\paragraph{What is assumed.}
A two-pulse echo of probe centres A decays when neighbouring B spins flip, because the frequency of an A centre is then different before and after the refocusing pulse. The decay is derived here from four premises, in SI units and with angular frequencies.

\begin{enumerate}
\item Each A centre is a two-level system in a static field $B_0$ along $z$. A small additional field $\delta B_z$ shifts its frequency by $\delta\omega=g_A\mu_B\,\delta B_z/\hbar$. For a spin transition, $g_A$ is the $g$ factor. For an optical transition between the lower Zeeman components of a ground doublet (factor $g$) and an excited doublet (factor $g'$), the transition energy contains the term $(g-g')\mu_BB_0/2$, so $g_A=(g-g')/2$. We take $g_A>0$.
\item The B spins are point dipoles with spin $1/2$ and an isotropic factor $g_B$. They are dilute: their positions are independent and uniformly distributed in a continuum, with number density $n$. Of the dipolar coupling the $zz$ part is kept, on the premise that the Zeeman frequencies of A and B, and their difference, are large compared with the couplings.
\item The projection of B spin $j$ is $h_j(t)/2$, with $h_j=\pm1$. Each $h_j$ is a stationary Markov process that jumps suddenly, at the rate $W$ in either direction, independently of the positions, of the other B spins and of the state of A. Equal rates mean that $g_B\mu_BB_0\ll k_B\Theta$ at the temperature $\Theta$.
\item Instantaneous $\pi/2$ and $\pi$ pulses act on the A centres at the times $0$ and $\tau$ and leave the B spins untouched. The A centres have no other relaxation and do not interact with each other. The echo is read at $T=2\tau$.
\end{enumerate}

\paragraph{Why $W=1/(2T_{1B})$.}
The populations of a B spin obey $\dot P_\pm=-WP_\pm+WP_\mp$. Their difference therefore decays at the rate $2W$, which defines $1/T_{1B}$. Since $P_++P_-=1$, the correlation function, and the probability of finding the spin reversed after a time $t\ge0$, are
\begin{equation}
\langle h(t)h(0)\rangle=e^{-2Wt},\qquad P_{\mathrm{rev}}(t)=\tfrac12\left(1-e^{-2Wt}\right),\qquad W=\frac{1}{2T_{1B}} .
\label{eq:rate}
\end{equation}

\paragraph{Where the function $s(t)$ comes from.}
A B spin at distance $r$ and polar angle $\theta$ has the moment $-g_B\mu_Bh/2$ along $z$. Its dipolar field shifts the A frequency by $kh$, where
\begin{equation}
k(\mathbf r)=\frac{C}{2}\,\frac{1-3\cos^2\theta}{r^3},\qquad C=\frac{\mu_0}{4\pi}\,\frac{g_Ag_B\mu_B^2}{\hbar}.
\label{eq:k}
\end{equation}
The $\pi$ pulse exchanges the two levels of A and so reverses the phase gathered up to $\tau$. Put $s(t)=+1$ for $t<\tau$ and $s(t)=-1$ for $t>\tau$. Up to an overall sign, the phase at the echo is
\begin{equation}
\Phi=\sum_jk(\mathbf r_j)X_j,\qquad X_j=\int_0^{2\tau}s(t)\,h_j(t)\,dt .
\label{eq:phase}
\end{equation}
A constant frequency offset drops out because $s$ integrates to zero. The normalised echo amplitude is $V(2\tau)=\langle e^{i\Phi}\rangle$, averaged over positions and jump histories.

\paragraph{How the average moves into the exponent.}
The histories $h$ and $-h$ are equally probable, so one B spin with coupling $k$ contributes the real factor
\begin{equation}
v(k,T)=\langle e^{ikX}\rangle=\langle\cos kX\rangle .
\label{eq:vdef}
\end{equation}
For $N$ independent spins in a volume $N/n$ around A, the factors multiply and each is averaged over that volume:
\begin{equation}
V=\lim_{N\to\infty}\left[1-\frac nN\int(1-v)\,d^3r\right]^N=\exp\left[-n\int\langle1-\cos kX\rangle\,d^3r\right].
\label{eq:poisson}
\end{equation}
The integral converges, since the integrand is bounded and, with $|X|\le T$, falls at least as fast as $r^{-6}$ at large $r$. The integrand is non-negative, so Tonelli's theorem allows the integral over space to be done first, for a fixed history.

\paragraph{Why the modulus appears.}
An integration by parts reduces the following integral to Dirichlet's integral:
\begin{equation}
\int_0^\infty\frac{1-\cos bu}{u^2}\,du=b\int_0^\infty\frac{\sin bu}{u}\,du=\frac\pi2|b| .
\label{eq:dirichlet}
\end{equation}
With $u=r^{-3}$ the radial integral in \eqref{eq:poisson} takes this form, with $b=CX(1-3\cos^2\theta)/2$:
\begin{equation}
\int_0^\infty\left(1-\cos\frac{b}{r^3}\right)r^2\,dr=\frac13\int_0^\infty\frac{1-\cos bu}{u^2}\,du=\frac\pi6|b| .
\end{equation}
The angular integral is split where $x=\cos\theta=\pm1/\sqrt3$, which gives $2\pi\int_{-1}^1|1-3x^2|\,dx=16\pi/(3\sqrt3)$. Collecting the factors,
\begin{equation}
V(2\tau)=\exp\left[-\Delta\omega\left\langle\left|\int_0^{2\tau}s(t)h(t)\,dt\right|\right\rangle\right],
\label{eq:main}
\end{equation}
\begin{equation}
\Delta\omega=\frac{4\pi^2}{9\sqrt3}\,nC=\frac{\pi\mu_0g_Ag_B\mu_B^2\,n}{9\sqrt3\,\hbar}.
\label{eq:width}
\end{equation}
The first power of $|X|$ results from a coupling that falls as $r^{-3}$ in three dimensions. The remaining average concerns the history of a single spin.

\paragraph{Which width $\Delta\omega$ is.}
The steps leading to \eqref{eq:main} hold for any bounded $X$ that is symmetrically distributed and independent of position. For frozen spins and no refocusing pulse, $|X|=t$, and the free decay is $e^{-\Delta\omega t}$. Its Fourier transform is a Lorentzian proportional to $1/(\omega^2+\Delta\omega^2)$. Hence $\Delta\omega$ is the half-width at half maximum of the static line that the B spins impose on A.

\paragraph{The Klauder--Anderson picture.}
Now choose $X=y\,[h(t)-h(0)]$ with real $y$. The average then yields the characteristic function of the change of the A frequency during the time $t$. By \eqref{eq:rate}, $\langle|X|\rangle=2|y|P_{\mathrm{rev}}$, so
\begin{equation}
\left\langle e^{iy[\delta\omega(t)-\delta\omega(0)]}\right\rangle=\exp\left[-|y|\,\Delta\omega\left(1-e^{-2Wt}\right)\right].
\label{eq:kernel}
\end{equation}
The change is distributed as a Lorentzian whose half-width grows as $mt$ for $Wt\ll1$, with $m=2W\Delta\omega$, and saturates at $\Delta\omega$.

Lorentzian diffusion in the sense of Klauder and Anderson adds the premise that the changes in successive intervals $dt$ are independent, each with half-width $m\,dt$. Define $S(t)=\int_0^ts\,dt'=\min(t,T-t)$, which vanishes at both ends. Integration by parts gives $\Phi=-\int S\,d(\delta\omega)$. The characteristic functions of independent changes multiply, so
\begin{equation}
V(2\tau)=\exp\left[-m\int_0^{2\tau}S(t)\,dt\right]=\exp\left(-2\Delta\omega W\tau^2\right).
\label{eq:KA}
\end{equation}
Counting jumps in \eqref{eq:main} leads to the same law without the added premise. A history without a jump has $X=0$. A single jump at $t$ gives $|X|=2S(t)$ and, to first order in $W$, has the probability $W\,dt$. Thus $\langle|X|\rangle=2W\int_0^{2\tau}S\,dt=2W\tau^2$ to this order.

\paragraph{Summing over any number of jumps.}
Read \eqref{eq:dirichlet} backwards, with $b=X$, and average. This expresses the mean modulus through the single-spin factor:
\begin{equation}
M(T)\equiv\langle|X|\rangle=\frac2\pi\int_0^\infty\frac{1-v(k,T)}{k^2}\,dk .
\label{eq:M}
\end{equation}
To find $v$, let $\psi_\pm(t)$ be the average of $\exp(ik\int_0^tsh\,dt')$ over the histories with $h(t)=\pm1$, weighted by the probability of that value. During $dt$ each component gains the phase $\pm sk\,dt$ and exchanges the fraction $W\,dt$ with the other. In terms of Pauli matrices,
\begin{equation}
\dot\psi=(-W+K_s)\psi,\qquad K_\pm=W\sigma_x\pm ik\sigma_z,\qquad \psi(0)=\tfrac12(1,1)^{\mathsf T},
\end{equation}
and $v=\psi_+(T)+\psi_-(T)$. With the unit vector $e_0=(1,1)^{\mathsf T}/\sqrt2$ this reads
\begin{equation}
v=e^{-WT}\,e_0^{\mathsf T}\,e^{K_-\tau}e^{K_+\tau}\,e_0 .
\end{equation}
Because $\sigma_x$ and $\sigma_z$ anticommute, $K_\pm^2=R^2$ with $R^2=W^2-k^2$. Therefore $e^{K_\pm\tau}=\cosh R\tau+(K_\pm/R)\sinh R\tau$. Further, $K_-K_+=W^2+k^2+2Wk\sigma_y$. In the vector $e_0$ the mean of $\sigma_x$ is $1$, and the means of $\sigma_y$ and $\sigma_z$ vanish. Hence
\begin{equation}
\begin{aligned}
v&=e^{-WT}\left[\cosh^2R\tau+\frac{2W}{R}\sinh R\tau\cosh R\tau+\frac{W^2+k^2}{R^2}\sinh^2R\tau\right]\\
&=e^{-WT}\left[1+\frac WR\sinh RT+\frac{W^2}{R^2}(\cosh RT-1)\right].
\end{aligned}
\label{eq:v}
\end{equation}
The expression is even in $R$, so the choice of root is immaterial, and it covers $k>W$, where $R$ is imaginary.

\paragraph{How the Bessel functions arise.}
A Laplace transform in $T$, with variable $p>0$, makes the integrand of \eqref{eq:M} rational. Put $q=p+W$ and $\kappa^2=q^2-W^2=p(p+2W)$, so that $q^2-R^2=\kappa^2+k^2$. Term by term, \eqref{eq:v} transforms into
\begin{equation}
\tilde v=\frac1q+\frac{W}{\kappa^2+k^2}+\frac{W^2}{q(\kappa^2+k^2)}=\frac1q+\frac{W(p+2W)}{q(\kappa^2+k^2)} .
\end{equation}
At $k=0$ this equals $1/p$, the transform of $1$. Subtraction gives
\begin{equation}
\frac1p-\tilde v=\frac{W}{p(p+W)}\,\frac{k^2}{\kappa^2+k^2}.
\end{equation}
Since $1-v\ge0$, the integrals over $T$ and $k$ may be interchanged. With $\int_0^\infty dk/(\kappa^2+k^2)=\pi/(2\kappa)$,
\begin{equation}
\tilde M(p)=\frac{W}{p(p+W)\sqrt{p(p+2W)}}=\left(\frac1p-\frac1{p+W}\right)\frac{1}{\sqrt{(p+W)^2-W^2}} .
\label{eq:Mlap}
\end{equation}
The first factor is the transform of $1-e^{-WT}$. The second is that of $e^{-WT}I_0(WT)$, where
\begin{equation}
I_\nu(z)=\frac1\pi\int_0^\pi e^{z\cos\varphi}\cos\nu\varphi\,d\varphi\qquad(\nu=0,1)
\label{eq:bessel}
\end{equation}
are modified Bessel functions. The convolution theorem gives $M=F(z)/W$, with $z=WT=2W\tau$ and
\begin{equation}
F(z)=\int_0^z\left(e^{-u}-e^{-z}\right)I_0(u)\,du .
\label{eq:Fint}
\end{equation}
The relations $I_0'=I_1$ and $(uI_1)'=uI_0$ show that $ue^{-u}(I_0+I_1)$ is an antiderivative of $e^{-u}I_0$. The result is the Hu--Hartmann decay law, valid under the four premises for every value of $W\tau$:
\begin{equation}
V(2\tau)=\exp\left[-\frac{\Delta\omega}{W}F(2W\tau)\right],\qquad F(z)=e^{-z}\left\{z\left[I_0(z)+I_1(z)\right]-J(z)\right\}.
\label{eq:HH}
\end{equation}
Here $J$ is the integral of $I_0$. Inserting \eqref{eq:bessel} and pairing $\varphi$ with $\pi-\varphi$ gives
\begin{equation}
J(z)=\int_0^zI_0(u)\,du=\frac2\pi\int_0^{\pi/2}\frac{\sinh(z\cos\varphi)}{\cos\varphi}\,d\varphi .
\label{eq:J}
\end{equation}

\paragraph{The two limits and their first corrections.}
Differentiation of \eqref{eq:Fint} gives $F'=e^{-z}J$. For small $z$, $J=z+O(z^3)$, so $F'=z-z^2+O(z^3)$ and
\begin{equation}
F=\frac{z^2}{2}-\frac{z^3}{3}+O(z^4),\qquad V\simeq\exp\left(-2\Delta\omega W\tau^2\right)\quad(W\tau\ll1).
\label{eq:slow}
\end{equation}
This recovers \eqref{eq:KA}. For large $z$ use the asymptotic expansions
\begin{equation}
e^{-z}I_0=\frac{1+1/(8z)+\dots}{\sqrt{2\pi z}},\qquad e^{-z}I_1=\frac{1-3/(8z)+\dots}{\sqrt{2\pi z}} .
\end{equation}
By l'H\^opital's rule, $J/I_0$ has the same limit as $I_0/I_1$, namely $1$. Then \eqref{eq:HH} gives
\begin{equation}
F=\sqrt{\frac{2z}{\pi}}\left[1-\frac{5}{8z}+\dots\right],\qquad V\simeq\exp\left(-2\Delta\omega\sqrt{\frac{\tau}{\pi W}}\right)\quad(W\tau\gg1).
\label{eq:fast}
\end{equation}
In this limit $M=\sqrt{2T/(\pi W)}$, which is the mean modulus $\sqrt{2\sigma^2/\pi}$ of a Gaussian variable with variance $\sigma^2=T\int_{-\infty}^{\infty}e^{-2W|t|}\,dt=T/W$. The square root of $\tau$ appears because \eqref{eq:main} contains the mean modulus of $X$ and not its variance. At fixed $\tau$, faster flipping weakens the echo in \eqref{eq:slow} and strengthens it in \eqref{eq:fast}.

\paragraph{Where the phase memory is shortest.}
Define the phase memory time $T_M$ as the total time $T=2\tau$ at which $V=1/e$. Since $F'>0$ for $z>0$, and $F$ runs from $0$ to infinity, each $W>0$ gives a single $T_M$. With $z=WT_M$, equation \eqref{eq:HH} supplies it in parametric form:
\begin{equation}
\frac{W}{\Delta\omega}=F(z),\qquad \Delta\omega\,T_M=\frac{z}{F(z)} .
\label{eq:TM}
\end{equation}
Small and large $z$ thus correspond to small and large $W/\Delta\omega$, and the two limits become
\begin{equation}
T_M\simeq T_{\mathrm{slow}}=\sqrt{\frac{2}{\Delta\omega W}}\quad(W\ll\Delta\omega),\qquad T_M\simeq T_{\mathrm{fast}}=\frac{\pi W}{2\Delta\omega^2}\quad(W\gg\Delta\omega).
\label{eq:TMlim}
\end{equation}
At fixed $\Delta\omega$, $T_M$ diverges at both ends, so it has a minimum between them.

The derivative of $z/F$ is $-D/F^2$, with $D=zF'-F$. We have $D(0)=0$ and $D'=ze^{-z}(I_0-J)$. The difference $I_0-J$ starts at $1$ and decreases strictly, because its derivative $I_1-I_0$ is negative by \eqref{eq:bessel}. At large $z$, $D\simeq-\sqrt{z/(2\pi)}$ is negative. So $D$ first rises, then falls, and has a single positive zero $z_*$, which solves
\begin{equation}
(1+z)J(z)=z\left[I_0(z)+I_1(z)\right].
\end{equation}
The root is $z_*=2.50$, and \eqref{eq:TM} places the minimum at
\begin{equation}
W_*=0.851\,\Delta\omega,\qquad T_M^{\min}=\frac{2.94}{\Delta\omega}.
\label{eq:min}
\end{equation}
By \eqref{eq:width}, $W_*$ is proportional to $ng_Ag_B$, and $T_M^{\min}$ is inversely proportional to that product.

\paragraph{Illustration: spin and optical echoes of erbium centres.}
Take a model of Er$^{3+}$ ions in a crystal host such as Y$_2$SiO$_5$ or silicon, each ion being an effective spin $1/2$ with isotropic $g$ factors. The host enters through assumed parameters, so the results are the model's and not those of either material. The probe ions have the assumed factors $g=4$ and $g'=2$, which give $g_A=4$ for the spin echo and $g_A=1$ for the optical echo. Ions on a second kind of site are the B spins, with an assumed $g_B=6$ and an assumed density $n=10^{17}$~cm$^{-3}$.

Equation \eqref{eq:width} gives $\Delta\omega=0.496~\mu\mathrm{s}^{-1}$ for the spin echo and $\Delta\omega=0.124~\mu\mathrm{s}^{-1}$ for the optical echo. At $B_0=0.02$~T and $\Theta=4$~K, the ratio $g_B\mu_BB_0/(k_B\Theta)$ of premise 3 is $0.020$. For premise 2, the spin-echo width divided by the difference $(g_B-g)\mu_BB_0/\hbar$ of the Zeeman frequencies is $1.4 \times 10^{-4}$. The table lists the solution of \eqref{eq:TM} and the limiting forms \eqref{eq:TMlim} for three assumed values of $T_{1B}$, with all times in $\mu$s.

\begin{center}
\begin{tabular}{lccccc}
\hline
Echo & $T_{1B}$ & $W/\Delta\omega$ & $T_M$ & $T_{\mathrm{slow}}$ & $T_{\mathrm{fast}}$\\
\hline
spin & $500$ & $0.00202$ & $64.9$ & $63.5$ & $0.00639$\\
spin & $5$ & $0.202$ & $8.16$ & $6.35$ & $0.639$\\
spin & $0.5$ & $2.02$ & $7.70$ & $2.01$ & $6.39$\\
optical & $500$ & $0.00807$ & $133$ & $127$ & $0.102$\\
optical & $5$ & $0.807$ & $23.7$ & $12.7$ & $10.2$\\
optical & $0.5$ & $8.07$ & $104$ & $4.02$ & $102$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:min}, the spin echo has its shortest memory, $5.93~\mu$s, at $T_{1B}=1.18~\mu$s. The optical echo has its shortest memory, $23.7~\mu$s, at $T_{1B}=4.74~\mu$s. In the middle optical row, close to this minimum, both limiting forms fall below $T_M$. Because the two transitions have different $\Delta\omega$, reducing $T_{1B}$ from $5~\mu$s to $0.5~\mu$s shortens the memory of the spin echo while it lengthens that of the optical echo.

How can the same change of $T_{1B}$ move the two memories in opposite directions? The plot shows $\Delta\omega\,T_M$ against $W/\Delta\omega$ from \eqref{eq:TM}, a single curve for both echoes, with the limiting forms \eqref{eq:TMlim} and the table entries for $T_{1B}=5~\mu$s (left point of each pair) and $0.5~\mu$s (right point). The spin echo crosses the minimum at $W_*=0.851\,\Delta\omega$ and ends slightly lower than it began, whereas the optical echo starts almost at the minimum and climbs the branch where faster flipping lengthens the memory.

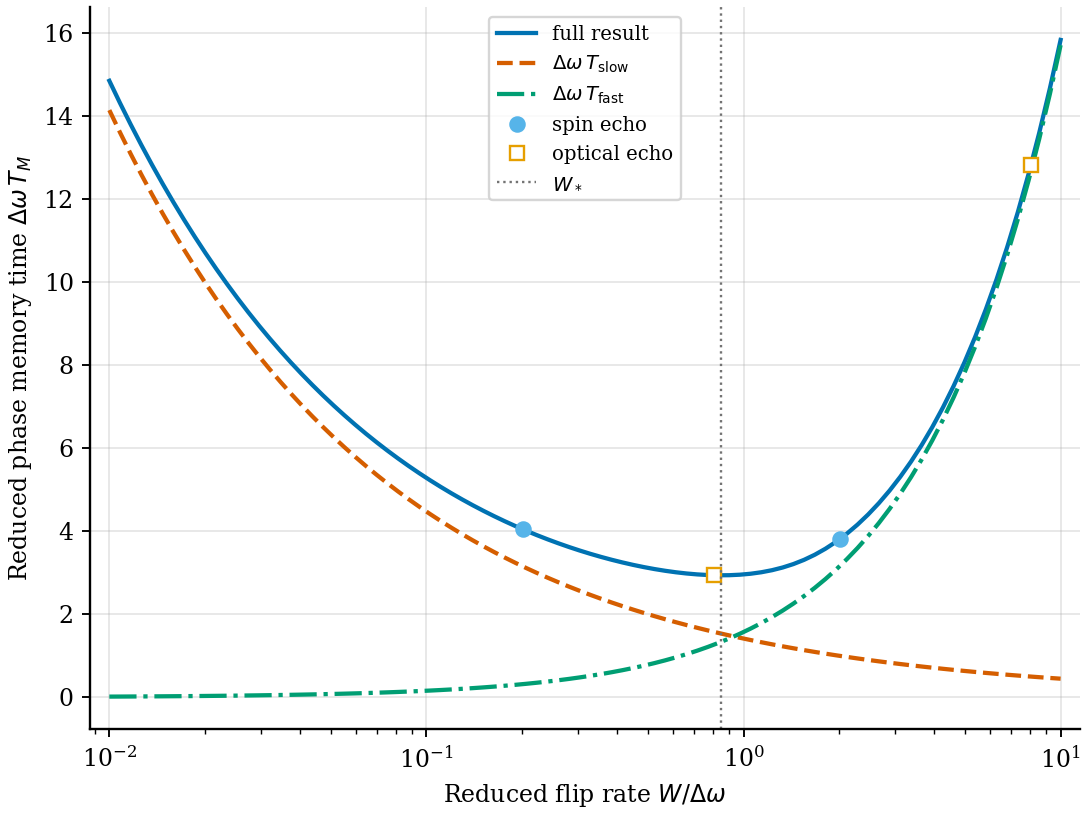

